# Finding the host exchange rate

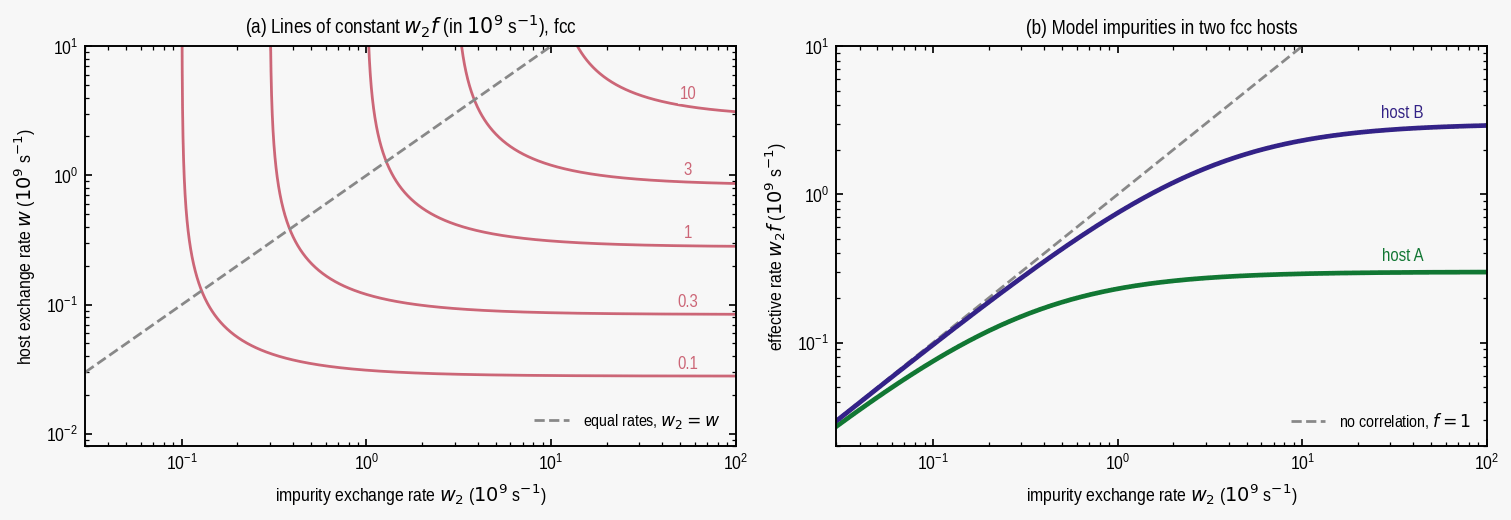

**Examiner:** These are model fcc crystals. A vacancy exchanges with the impurity at rate $w_2$ and with every host atom at rate $w$. The correlation factor $f$ accounts for reversed jumps. Find $w$ for host A.

**Student:** The green curve levels off at $0.3\times10^9\ \mathrm{s^{-1}}$. A fast impurity must wait for the host, so that is $w$.

**Examiner:** Follow the 0.3 line in panel (a) to the right edge.

**Student:** It ends far lower, near 0.085. So that is $w$, and the plateau is about $3.5\,w$.

**Examiner:** Why larger than $w$?

**Student:** The vacancy has eleven ways to leave by host exchanges. Some departures lead back, so the effective escape rate is $H=7.15\,w$, not $11\,w$. With $f=H/(H+2w_2)$, the product $w_2f$ tends to $H/2$.

**Examiner:** Now hide everything in panel (b) beyond $w_2=10^{10}\ \mathrm{s^{-1}}$. Host B has no plateau left. Can you still find its $w$?

**Student:** Yes, from the bend. I look for the $w_2$ at which the blue curve has half the height of the dashed line. There $f=1/2$, so $2w_2=H$ and $w=2w_2/7.15$. That point lies one decade to the right of host A's, so host B exchanges ten times faster.